# How the composition drift of SiGe responds to changes in a plug-flow reactor

Disilane and germane, diluted in hydrogen, flow along a channel whose wall grows Si$_{1-x}$Ge$_x$. I want to know how the germanium fraction $x$ at the two ends of the growth zone, and the difference between them, respond when I change one thing at a time. I take five changes: the germane flow, the disilane flow, the carrier flow, the coated area upstream of the zone, and the preference of the surface for germanium. For each I first reason out the sign and size, and then calculate.

## Premises

1. The flow is steady, at uniform temperature and pressure. The precursors are dilute, so the carrier sets the volume flow $Q$, which I take at reactor conditions and treat as constant along the channel.
2. The gas is uniform over each cross-section and does not mix along the axis. I measure position by the coated area $a$ that the gas has passed.
3. Every Si or Ge atom that leaves the gas enters the film at that position and stays there.
4. The film composition obeys the local law below, with a positive preference factor $m$ that is the same at every position.

$$
y\equiv\frac{x}{1-x}=m\,\frac{n_{\rm Ge}}{n_{\rm Si}}. \tag{1}
$$

Here $n_{\rm Si}$ and $n_{\rm Ge}$ are the local molar flows of *atoms* carried by the precursors. Thus $n_{\rm Ge}$ is the germane flow and $n_{\rm Si}$ is twice the disilane flow. A subscript 0 marks the inlet. If $g$ is the inlet ratio of germane molecules to disilane molecules, the atomic feed ratio is $r_0=n_{\rm Ge,0}/n_{\rm Si,0}=g/2$. Written with molecular flows, the same law has the coefficient $m/2$.

## The power law

Let $J_{\rm Si}$ and $J_{\rm Ge}$ be the atom fluxes into the film. The balances are $dn_{\rm Si}/da=-J_{\rm Si}$ and $dn_{\rm Ge}/da=-J_{\rm Ge}$, and the film has $J_{\rm Ge}/J_{\rm Si}=y$. Dividing one balance by the other removes both the position and the growth rate:

$$
\frac{dn_{\rm Ge}}{dn_{\rm Si}}=m\,\frac{n_{\rm Ge}}{n_{\rm Si}}
\quad\Longrightarrow\quad
\frac{n_{\rm Ge}}{n_{\rm Ge,0}}=\left(\frac{n_{\rm Si}}{n_{\rm Si,0}}\right)^{m}. \tag{2}
$$

I define the local disilane conversion as $u=1-n_{\rm Si}/n_{\rm Si,0}$. The local gas ratio is then $r_0(1-u)^{m-1}$, and Eq. (1) gives

$$
y=\frac{x}{1-x}=m\,r_0\,(1-u)^{m-1}. \tag{3}
$$

For $m>1$ the film takes a larger share of germanium than the gas holds, so both become poorer in germanium downstream. The logarithmic differential of Eq. (3) contains every response I need:

$$
d\ln y=d\ln r_0+\left[\frac1m+\ln(1-u)\right]dm-\frac{m-1}{1-u}\,du. \tag{4}
$$

## From conversion to position

To locate a given conversion in the channel I add a fifth premise: silicon deposits at first order, $J_{\rm Si}=k\,n_{\rm Si}/Q$, with a coefficient $k$ independent of $x$. Equation (1) then requires $J_{\rm Ge}=mk\,n_{\rm Ge}/Q$, and the silicon balance integrates to $1-u=e^{-ka/Q}$.

For a growth zone of area $A$ that starts at the inlet, I write $\zeta=a/A$ and introduce the Damköhler number $\mathrm{Da}=kA/Q$. Equation (3) becomes

$$
\ln y=\ln(mr_0)-\lambda\zeta,\qquad \lambda=(m-1)\,\mathrm{Da}. \tag{5}
$$

The profile of $\ln y$ is a straight line, and a change can shift it, tilt it, or do both.

I define the drift as $\Delta=x_{\rm in}-x_{\rm out}$, the fraction at the leading edge of the zone minus that at the trailing edge. Since $dx/d\ln y=x(1-x)=y/(1+y)^2$,

$$
\Delta=\lambda\int_0^1 x(1-x)\,d\zeta\;\approx\;\lambda\,x_c(1-x_c), \tag{6}
$$

where the subscript $c$ marks the centre of the zone and the last form is the term of first order in $\lambda$ at fixed $x_c$. I use this form as my estimate: the drift is the tilt $\lambda$ times a weight $x(1-x)$, which rises with $x$ below $x=1/2$.

For the full calculation I subtract the values of $x=y/(1+y)$ at $y=y_ce^{\lambda/2}$ and $y=y_ce^{-\lambda/2}$:

$$
\Delta=\frac{\sinh(\lambda/2)}{\cosh(\lambda/2)+\cosh(\ln y_c)}. \tag{7}
$$

## The baseline

My model reactor has the assumed parameters $m$ = 1.5, $k$ = 2 cm/s, $A$ = 400 cm² and $Q$ = 1000 cm³/s. All numbers below belong to this model. I feed it at $g$ = 0.5, so that $r_0$ = 0.25.

These values give $\mathrm{Da}$ = 0.80, $\lambda$ = 0.40 and an outlet conversion of 55.1 %. The germanium fraction falls from 27.27 % through 23.49 % at the centre to 20.09 %. The drift is 7.19 percentage points. The largest $y$ in the zone is 0.375, so $x<1/2$ throughout.

## Change 1: I double the germane flow

**Reasoning.** The feed ratio doubles, while the first-order premise leaves $u$ unchanged. By Eq. (4), $y$ doubles at every position: the line shifts up by $\ln 2$ and keeps its tilt. The weight in Eq. (6) is multiplied by

$$
\frac{2(1+y)^2}{(1+2y)^2}.
$$

This factor is below 2, and it exceeds 1 where $2y^2<1$, which holds over the whole baseline zone. I therefore predict a richer film and a larger drift, by less than a factor of two. Evaluating the factor at the centre gives 1.31.

**Calculation.** The edges move to 42.86 % and 33.45 %. Equation (7) gives a drift of 9.40 points, which is 1.31 times the baseline.

The sign of this response reverses at a richer feed. At fixed positive $\lambda$, Eq. (7) is largest at $y_c=1$, where it equals $\tanh(\lambda/4)$. The peak is 9.97 points and lies at $g=2e^{\lambda/2}/m$ = 1.63. Beyond that feed ratio, more germane reduces the drift.

## Change 2: I double the disilane flow

**Reasoning.** A first-order surface removes the same fraction of a larger flow, so $u$ and $\lambda$ stay fixed. The feed ratio halves and the line shifts down by $\ln 2$. The weight is multiplied by $2(1+y)^2/(2+y)^2$, which lies between 1/2 and 1 where $y^2<2$. I predict a leaner film and a drift that falls, but by less than half. The centre estimate of the ratio is 0.64.

**Calculation.** The edges are at 15.79 % and 11.17 %. The drift is 4.62 points, or 0.64 times the baseline.

The ratio $y_{\rm out}/y_{\rm in}=e^{-\lambda}$ remains 0.670, so the whole reduction comes from the smaller weight. If I restore the inlet composition by doubling the germane too, the baseline drift returns.

## Change 3: I double the carrier flow

**Reasoning.** I hold the precursor flows, the pressure and the temperature, so $Q$ doubles at fixed $r_0$. At the inlet $u=0$, and $x_{\rm in}$ cannot move. Both $\mathrm{Da}$ and $\lambda$ halve, so the new zone reproduces the first half of the old profile, stretched over the full area.

That first half has the larger weight, because $x$ is higher there and still below 1/2. It therefore held more than half of the old drift. I predict a richer trailing edge and a drift ratio somewhat above 1/2. Equation (6) estimates it as 0.526.

**Calculation.** The trailing edge rises to 23.49 %, the old centre value. The drift is 3.78 points, or 0.526 times the baseline. The outlet conversion falls to 33.0 %, and the atom flux at the leading edge halves because both precursor concentrations halve.

Equation (3) ties drift to conversion without the first-order premise. For $m>1$, keeping the drift within a limit $\delta<x_{\rm in}$ requires

$$
u_{\rm out}\le 1-\left[\frac{(x_{\rm in}-\delta)(1-x_{\rm in})}{x_{\rm in}\,(1-x_{\rm in}+\delta)}\right]^{1/(m-1)}. \tag{8}
$$

For a limit of 2.0 points at the baseline inlet composition, I can convert at most 18.7 % of the disilane. With first-order kinetics this takes at least 3.87 times the baseline carrier flow.

## Change 4: I add a coated surface upstream

**Reasoning.** I place an area $A_{\rm up}$ = 200 cm², half of $A$, ahead of the zone and give it the same $k$ and $m$. The gas now arrives partly converted. In Eq. (5), $\zeta$ is replaced by $\zeta+1/2$, so the tilt is unchanged and $y$ is multiplied everywhere by $f=e^{-\lambda/2}$ = 0.819.

The weight is multiplied by $f(1+y)^2/(1+fy)^2$. This exceeds $f$, and it is below 1 because $x$ moves down from values under 1/2. I predict a leaner film and a drift ratio between $f$ and 1, with a centre estimate of 0.89.

**Calculation.** The leading edge takes the old centre value, 23.49 %, and the trailing edge falls to 17.07 %. The drift is 6.42 points, or 0.89 times the baseline.

Because this change is a pure shift, raising the germane flow by $1/f$ = 1.22 restores the whole composition profile. The total atom flux $J_{\rm Si}/(1-x)$ then stays at $e^{-kA_{\rm up}/Q}$ = 0.670 of its baseline value at every point of the zone.

## Change 5: I alter the preference factor

**Reasoning.** I raise $m$ to an assumed $m'$ = 2 at fixed $k$ and $r_0$, which leaves $u(\zeta)$ unchanged. The bracket in Eq. (4) has two competing terms. The term $1/m$ is the stronger uptake of germanium from a given gas, and the negative term $\ln(1-u)$ is the extra germane already lost upstream.

At the baseline $m$ they cancel at $u=1-e^{-1/m}$ = 48.7 %. The outlet conversion is higher than this, and the bracket decreases further as $m$ grows. I predict that the leading edge gets richer while the trailing edge gets leaner. The tilt doubles and the centre lies on the side that gets richer, so the drift should slightly more than double. Equation (6) gives a ratio of 2.09.

**Calculation.** The leading edge rises to 33.33 % and the trailing edge falls to 18.34 %. The drift is 14.99 points, or 2.09 times the baseline. Equating Eq. (3) for the two preference factors locates the crossing of the profiles:

$$
1-u_\times=\left(\frac{m}{m'}\right)^{1/(m'-m)}. \tag{9}
$$

This gives $u_\times$ = 43.75 %, reached at $\zeta$ = 0.719.

The germanium fraction $X$ of all the material deposited in the zone follows from the amounts removed from the gas, by Eq. (2):

$$
\frac{X}{1-X}=r_0\,\frac{1-(1-u_{\rm out})^m}{u_{\rm out}}. \tag{10}
$$

The right side increases with $m$ for $0<u_{\rm out}<1$. Accordingly $X$ rises from 24.08 % to 26.60 %, although the trailing edge loses germanium.

**The opposite direction.** At an assumed $m$ = 1 the exponent in Eq. (3) vanishes, and the film has the feed composition, 20.00 %, at any conversion. At an assumed $m$ = 0.5 the tilt has the baseline magnitude and the opposite sign, while the leaner film has a smaller weight. I predict a reversed drift of smaller magnitude, and Eq. (7) gives -4.61 points.

## The responses side by side

The compositions follow from Eq. (3) with the first-order conversion. In each case with nonzero drift, the estimate of Eq. (6) agrees with Eq. (7) to within one part in a hundred.

| Case | $\lambda$ | $x_{\rm in}$ (%) | $x_{\rm out}$ (%) | $\Delta$, Eq. (6) (points) | $\Delta$, Eq. (7) (points) |
|---|---|---|---|---|---|
| Baseline | 0.40 | 27.27 | 20.09 | 7.19 | 7.19 |
| Germane doubled | 0.40 | 42.86 | 33.45 | 9.43 | 9.40 |
| Disilane doubled | 0.40 | 15.79 | 11.17 | 4.61 | 4.62 |
| Carrier doubled | 0.20 | 27.27 | 23.49 | 3.78 | 3.78 |
| Upstream area added | 0.40 | 23.49 | 17.07 | 6.42 | 6.42 |
| $m$ = 2 | 0.80 | 33.33 | 18.34 | 15.04 | 14.99 |
| $m$ = 1 | 0 | 20.00 | 20.00 | 0 | 0 |
| $m$ = 0.5 | -0.40 | 11.11 | 15.72 | -4.60 | -4.61 |

Under the five premises, the two precursor flows and the upstream area shift the line of $\ln y$ and change the drift through the weight $x(1-x)$. The carrier flow tilts the line about the inlet, and $m$ both shifts and tilts it. At a prescribed centre composition, Eq. (7) leaves $\lambda=(m-1)kA/Q$ as the single variable that sets the drift, so reducing its magnitude means lowering $kA/Q$ or bringing $m$ closer to 1.

Equation (7) separates a shift from a tilt when I plot the drift against the feed ratio $g$ at fixed $k$ and $A$, for the baseline reactor and for Changes 3, 4 and 5 (with $m'$ = 2). Changing a precursor flow moves the reactor along the baseline curve, away from the marked $g$ = 0.5, and the upstream area slides that curve to richer feeds with the same peak of 9.97 points. Only a change of tilt alters the peak height $\tanh(\lambda/4)$, which falls to 5.00 points with the carrier doubled and rises to 19.74 points with the larger preference factor.

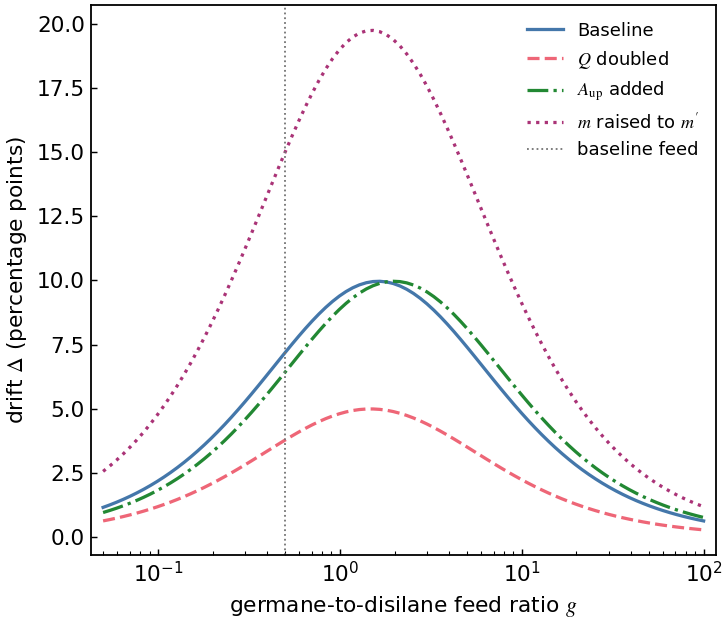

